# The common-shape assumption behind the step and bump of the time-dependent surface

## Statement

**Premises.** A molecule has one nuclear coordinate $R$, taken on the whole real line, and nuclear reduced mass $M$. Its state is confined to two Born–Oppenheimer states,

$$\Psi=\chi_1(R,t)\,\phi_1(r;R)+\chi_2(R,t)\,\phi_2(r;R).$$

The functions $\phi_1$ and $\phi_2$ are real, orthonormal eigenstates of the electronic Hamiltonian $H_{\rm el}$. They have opposite parity in the electron coordinate $r$, as the g and u states of H₂⁺ do when $r$ is measured from the midpoint of the nuclei. A prime denotes $\partial/\partial R$, and brackets denote integration over $r$.

The exact factorisation writes $\Psi=\chi\Phi$ with $\langle\Phi|\Phi\rangle=1$, so that $\Phi=C_1\phi_1+C_2\phi_2$ with $C_k=\chi_k/\chi$. Here "the surface" means the gauge-invariant part of the time-dependent potential energy surface,

$$\epsilon=\langle\Phi|H_{\rm el}|\Phi\rangle+\frac{\hbar^2}{2M}\left(\langle\Phi'|\Phi'\rangle-|\langle\Phi|\Phi'\rangle|^2\right).\tag{1}$$

The gauge-dependent part $\langle\Phi|-i\hbar\partial_t|\Phi\rangle$ is excluded by this definition. The curves $E_k(R)$ are the eigenvalues of $H_{\rm el}$ plus the diagonal corrections $\hbar^2\langle\phi_k'|\phi_k'\rangle/2M$.

Each branch $\chi_k$ is a Gaussian of weight $w_k$, with $w_1+w_2=1$. Its density $\rho_k=|\chi_k|^2$ and its local momentum $P_k$, which is $\hbar$ times the gradient of its phase, are

$$\rho_k=\frac{w_k}{\sqrt{2\pi}\,\sigma_k}\,e^{-(R-R_k)^2/2\sigma_k^2},\qquad P_k=p_k+b_k(R-R_k).\tag{2}$$

The variance $\sigma_k^2$ and the chirp $b_k$ together fix the shape of the branch. The separation is $d=R_2-R_1>0$, and $x=R-(R_1+R_2)/2$ is the distance from the midpoint of the two centres. The mean quantities are defined by

$$\frac{2}{\sigma^2}=\frac1{\sigma_1^2}+\frac1{\sigma_2^2},\qquad \alpha=\frac{d}{\sigma^2},\qquad x_0=\frac1\alpha\ln\frac{w_1}{w_2},\qquad \Delta=p_2-p_1-\frac{(b_1+b_2)d}{2},$$

where $\Delta$ is the value of $P_2-P_1$ at $x=0$. The mismatch of the shapes is measured by

$$\eta=\frac{\sigma_2^2-\sigma_1^2}{\sigma_2^2+\sigma_1^2},\qquad \beta=b_2-b_1.$$

**The result with the assumption.** The assumption examined is that the branches have a common shape, $\eta=\beta=0$. Then

$$|C_1|^2=\frac{1}{1+e^{\alpha(x-x_0)}},\qquad \epsilon=|C_1|^2E_1+|C_2|^2E_2+G,\tag{3}$$

$$G=\frac{|C_1|^2|C_2|^2}{2M}\left(\frac{\hbar^2\alpha^2}{4}+\Delta^2\right).\tag{4}$$

The surface follows $E_1$ to the left of $x_0$ and $E_2$ to the right, joined by a step of width $1/\alpha$. The geometric term $G$ is a bump centred on the step, with height

$$G_0=\frac{\hbar^2\alpha^2}{32M}+\frac{\Delta^2}{8M}.\tag{5}$$

**The first correction.** Let $\eta$ and $\beta$ both be of first order in a small parameter, at fixed $d$, $\sigma$, $\Delta$ and weights. Up to terms of second order, the centre $x_*$ of the step, where $|C_1|^2=1/2$, lies at

$$x_*=x_0-\frac{\eta}{d}\left(x_0^2+\frac{d^2}{4}-\sigma^2\right).\tag{6}$$

To the same order, the bump has its maximum at $x_{\rm p}$ and the height $G_{\rm p}$, with

$$x_{\rm p}=x_*+\frac{2\gamma}{\alpha^2},\qquad G_{\rm p}=G_0(1+\gamma x_*),\qquad \gamma=\frac{\hbar^2\alpha\eta/\sigma^2+2\Delta\beta}{8MG_0}.\tag{7}$$

For $d>2\sigma$ and $|x_0|<d/2$ the step moves towards the centre of the narrower branch. In the two cases of the H₂⁺ model treated below, at $t$ = 2 fs, it moves by between one half and three halves of its own width, while the height of the bump changes by less than a tenth.

## Where the assumption enters

The first part of the derivation holds for branches of any shape. Differentiation with respect to $R$ preserves electronic parity, so $\langle\phi_1|\phi_2'\rangle$, $\langle\phi_2|\phi_1'\rangle$ and $\langle\phi_1'|\phi_2'\rangle$ vanish. A real normalised state also has $\langle\phi_k|\phi_k'\rangle=0$. Write $C_k=\sqrt{n_k}\,e^{i\theta_k}$, with $n_k=\rho_k/(\rho_1+\rho_2)$. Then

$$\langle\Phi'|\Phi'\rangle=\sum_k\left(\frac{n_k'^2}{4n_k}+n_k\theta_k'^2+n_k\langle\phi_k'|\phi_k'\rangle\right),\qquad \langle\Phi|\Phi'\rangle=i\sum_kn_k\theta_k'.$$

The last term in the first sum supplies the diagonal corrections contained in $E_k$. Equation (1) therefore becomes $\epsilon=n_1E_1+n_2E_2+G$, where $G$ collects the remaining terms.

Introduce the logarithmic density ratio $L=\ln(\rho_2/\rho_1)$. It gives

$$n_1=\frac1{1+e^{L}},\qquad n_1n_2=\frac{1}{4\cosh^2(L/2)},\qquad n_2'=-n_1'=n_1n_2L'.$$

The amplitude terms add up to $n_1n_2L'^2/4$. The phase terms form the variance of $\theta_k'$ over the two weights, which is $n_1n_2(\theta_2'-\theta_1')^2$. The phase of $\chi$ cancels in this difference, leaving $\hbar(\theta_2'-\theta_1')=P_2-P_1$. Hence

$$G=\frac{K}{8M\cosh^2(L/2)},\qquad K=\frac{\hbar^2L'^2}{4}+(P_2-P_1)^2.\tag{8}$$

The branches thus enter the surface through two functions, $L$ and $P_2-P_1$. For the Gaussians (2), use $1/\sigma_1^2=(1+\eta)/\sigma^2$, $1/\sigma_2^2=(1-\eta)/\sigma^2$ and $\ln(\sigma_2/\sigma_1)=\operatorname{artanh}\eta$. With $R-R_1=x+d/2$ and $R-R_2=x-d/2$, the two functions are

$$L=\alpha(x-x_0)+\frac{\eta}{\sigma^2}\left(x^2+\frac{d^2}{4}\right)-\operatorname{artanh}\eta,\qquad P_2-P_1=\Delta+\beta x.\tag{9}$$

The assumption enters at this point. Equal variances cancel the quadratic term of $L$, and equal chirps cancel the linear term of $P_2-P_1$. Then $L=\alpha(x-x_0)$ and $K$ is constant, which gives (3) and (4). The product $n_1n_2$ has its maximum $1/4$ at $L=0$, which gives (5). The smaller weight and $G$ both decay as $e^{-\alpha|x-x_0|}$, so the surface approaches one curve on each side.

## Proof of the correction

### The step

The weights are equal where $L=0$. By (9) this is the quadratic equation

$$\eta x^2+xd+c=0,\qquad c=\frac{\eta d^2}{4}-x_0d-\sigma^2\operatorname{artanh}\eta.$$

Let $D=\sqrt{d^2-4\eta c}$, and suppose that $d^2>4\eta c$. The root that tends to $x_0$ as $\eta\to0$, and the slope of $L$ there, are

$$x_*=-\frac{2c}{d+D},\qquad L'(x_*)=\frac{d+2\eta x_*}{\sigma^2}=\frac{D}{\sigma^2}.\tag{10}$$

The width of the step is therefore $\sigma^2/D$ in place of $\sigma^2/d$. The chirps do not appear in $L$ and affect neither the position nor the width.

To find the first-order shift, put $x_*=x_0+\delta x$ in (9) and keep the terms linear in $\eta$ and $\delta x$:

$$\alpha\,\delta x+\frac{\eta}{\sigma^2}\left(x_0^2+\frac{d^2}{4}-\sigma^2\right)=0.$$

This proves (6). For $d>2\sigma$ the bracket is positive, so $\delta x$ has the sign opposite to that of $\eta$. A positive $\eta$ means that the left branch is the narrower one, and the step then moves to the left. For $|x_0|<d/2$ the step starts between the two centres, so either sign of $\eta$ moves it towards the centre of the narrower branch.

The square root in (10) is expanded in the quantity

$$\frac{4\eta c}{d^2}=\eta^2-\frac{4\eta x_0}{d}-\frac{4\sigma^2}{d^2}\,\eta\operatorname{artanh}\eta,$$

which is small when $|\eta|\ll1$ and neither $|x_0|$ nor $\sigma$ exceeds $d$. For $\sigma\ll d$ the weights at a fixed position obey a stricter condition. To first order $L(x_0)=-\alpha\,\delta x$, so the value $n_1=1/2$ that (3) assigns to $x_0$ requires $|\alpha\,\delta x|\ll1$. For $\sigma\ll d$ and $|x_0|\ll d$,

$$\delta x\simeq-\frac{\eta d}{4},\qquad \alpha\,\delta x\simeq-\frac{\eta d^2}{4\sigma^2}.\tag{11}$$

Measured in step widths, the mismatch is amplified by $d^2/4\sigma^2$. For well-separated branches a small $\eta$ can therefore displace the step by more than its width while (6) remains valid.

### The bump

Substituting (9) into (8) gives, without expansion,

$$K=8MG_0(1+\gamma x)+\left(\frac{\hbar^2\eta^2}{\sigma^4}+\beta^2\right)x^2,\tag{12}$$

with $\gamma$ as defined in (7). Setting the derivative of $\ln G$ to zero gives

$$\frac{K'}{K}=L'\tanh\frac L2.$$

To first order the left side is $\gamma$, and near $x_*$ the right side is $\alpha^2(x-x_*)/2$. Their equality gives $x_{\rm p}$ in (7).

Since $x_{\rm p}-x_*$ is of first order, $\cosh^2(L/2)$ at the maximum differs from 1 at second order. Since $K'$ is also of first order, $K(x_{\rm p})$ differs from $K(x_*)$ at second order. Thus $G_{\rm p}=K(x_*)/8M$ up to second-order terms, and (12) gives the height in (7). For equal weights $x_0=0$, so $\gamma x_*$ is itself of second order and the height has no first-order correction.

### A second step

For $\eta\ne0$ the quadratic equation has a second root,

$$x_{**}=-\frac d\eta-x_*,\qquad L'(x_{**})=-\frac{D}{\sigma^2}.\tag{13}$$

The weights $n_k$ have a second step there, of the same width and the opposite sense. Beyond it the wider branch again carries the larger weight, because $L$ tends to infinity with the sign of $\eta$ in both directions. This step recedes to infinity as $\eta\to0$.

## Size of the correction in a model of H₂⁺

### The two packets

Take $M=m_p/2$, with $m_p$ the proton mass, and a fixed molecular axis. Branch 1 is the g state and branch 2 the u state. With $y$ the displacement from the minimum of the g curve, the assumed model curves are

$$E_1=\tfrac12M\omega^2y^2,\qquad E_2=V-Fy+\tfrac12M\Omega^2y^2.$$

The molecule starts in the vibrational ground state of $E_1$. The pulse is assumed to be instantaneous, with a transition amplitude independent of $R$. At $t=0$ it therefore places a copy of that ground state, of weight $w_2$, on $E_2$. The couplings between the two states vanish by parity, so each branch then evolves on its own curve.

The g branch is stationary, with centre $y=0$, variance $\sigma_1^2=\hbar/2M\omega$ and $p_1=b_1=0$. For the u branch insert

$$\chi_2=\exp\left\{\frac i\hbar\left[\frac{M\dot Q}{2Q}(y-d)^2+p_2(y-d)+s(t)\right]\right\}$$

into the Schrödinger equation, with complex $Q(t)$ and $s(t)$. The terms quadratic in $y-d$ give $\ddot Q=-\Omega^2Q$. The linear terms give $p_2=M\dot d$ and $\dot p_2=F-M\Omega^2d$, and the constant term fixes $s$. The initial conditions are $Q=1$, $\dot Q=i\omega$ and $d=p_2=0$, so

$$Q=\cos\Omega t+\frac{i\omega}{\Omega}\sin\Omega t,\qquad d=\frac{F(1-\cos\Omega t)}{M\Omega^2},\qquad p_2=\frac F\Omega\sin\Omega t.$$

Comparison with (2) gives $M\dot Q/Q=b_2+i\hbar/2\sigma_2^2$, and therefore

$$\frac{\sigma_2^2}{\sigma_1^2}=|Q|^2=1+\frac{\omega^2-\Omega^2}{\Omega^2}\sin^2\Omega t,\qquad \beta=\frac{M(\omega^2-\Omega^2)\sin\Omega t\cos\Omega t}{\Omega\,|Q|^2}.\tag{14}$$

The common shape persists at all times if and only if the curvatures are equal, $\Omega=\omega$. At short times $\eta\simeq(\omega^2-\Omega^2)t^2/2$ and $\beta\simeq M(\omega^2-\Omega^2)t$. The force $F$ separates the branches but does not enter the mismatch.

### Numbers

The assumed parameters are $\hbar\omega$ = 0.3 eV, $V$ = 12 eV, $F$ = 15 eV/Å and $w_2$ = 0.2. Two curvatures are assumed for the u curve: a softer one with $\hbar\Omega$ = 0.2 eV and a stiffer one with $\hbar\Omega$ = 0.4 eV. All results below belong to this model. They refer to $t$ = 2 fs, when $\Omega t<\pi/2$ in both cases, so the centre of the u packet is still on the descending side of its curve. The g packet has $\sigma_1$ = 0.118 Å.

The first-order height in the table uses $x_*$ from (6). The unexpanded values come from (10) and from maximising (8) numerically near $x_*$.

| Quantity | Softer u curve | Stiffer u curve |
|---|---|---|
| Separation $d$ (Å) | 0.557 | 0.507 |
| Mean width $\sigma$ (Å) | 0.127 | 0.103 |
| Variance mismatch $\eta$ | 0.169 | −0.238 |
| Chirp mismatch $\beta/\hbar$ (Å⁻²) | 10.0 | −11.2 |
| $\Delta/\hbar$ (Å⁻¹) | 40.0 | 38.0 |
| Common-shape centre $x_0$ (Å) | 0.0402 | 0.0288 |
| Common-shape width $1/\alpha$ (Å) | 0.0290 | 0.0208 |
| Common-shape height $G_0$ (eV) | 1.97 | 2.10 |
| Unexpanded width $\sigma^2/D$ (Å) | 0.0287 | 0.0219 |
| $x_*-x_0$, first order (Å) | −0.0192 | 0.0256 |
| $x_*-x_0$, unexpanded (Å) | −0.0188 | 0.0266 |
| $x_{\rm p}-x_*$, first order (Å) | 0.00103 | −8.26 × 10⁻⁴ |
| $x_{\rm p}-x_*$, unexpanded (Å) | 0.00100 | −9.33 × 10⁻⁴ |
| $G_{\rm p}-G_0$, first order (eV) | 0.0254 | −0.109 |
| $G_{\rm p}-G_0$, unexpanded (eV) | 0.0266 | −0.108 |

In the following pairs of values the softer case comes first. The step moves by −0.65 and 1.3 times the width $1/\alpha$, and (6) reproduces both shifts to within a twentieth. The maximum of the bump stays within a tenth of a step width of $x_*$. Its height changes by 1.4 % and −5.2 %.

These changes of height refer to (5) evaluated with the local momentum difference, here $\Delta=p_2-\beta d/2$. Using the difference $p_2$ of the mean momenta in its place would alter $G_0$ by 0.24 eV and −0.22 eV. In each case this is larger in magnitude than $G_{\rm p}-G_0$.

At the fixed position $x_0$, the weight $n_2$ of the u state is 0.659 and 0.226 in place of $1/2$. The surface there differs from its common-shape value by

$$\delta\epsilon=(E_2-E_1)\left(n_2-\tfrac12\right)+G(x_0)-G_0,$$

with the curves evaluated at $y=d/2+x_0$. The gap $E_2-E_1$ is 6.91 eV and 8.10 eV, which gives $\delta\epsilon$ = 0.94 eV and −2.9 eV. In both cases the displacement of the step changes the surface at this point by more than ten times the change in the height of the bump.

How much of the common-shape bump survives the mismatch? The figure shows the unexpanded $G$ of (8) at $t$ = 2 fs in units of $G_0$ against $\alpha(x-x_0)$, so that (4) gives a single curve for both cases. The bump nearly keeps its height and width but moves towards the narrower branch, to the left for the softer u curve ($\eta$ = 0.169) and to the right for the stiffer one ($\eta$ = −0.238), and each maximum lies close to the vertical line that marks the first-order centre (6) of the step.

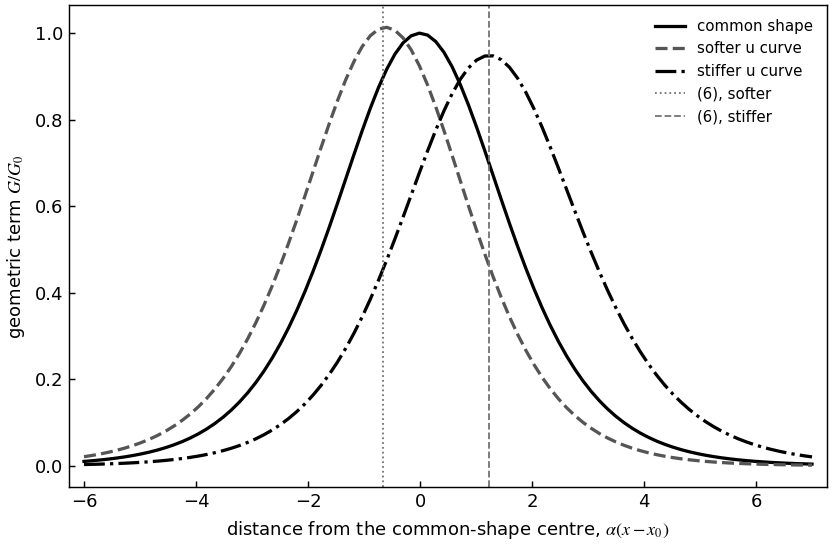

The second step (13) of the weights lies at a distance $z\sigma_1$ from the centre of the g packet, with $z$ = 25.8 and 19.8. The two branch densities are equal there, so the total nuclear density is $2e^{-z^2/2}$ times the peak density of the g branch. The decimal logarithm of this ratio is -144 and -85.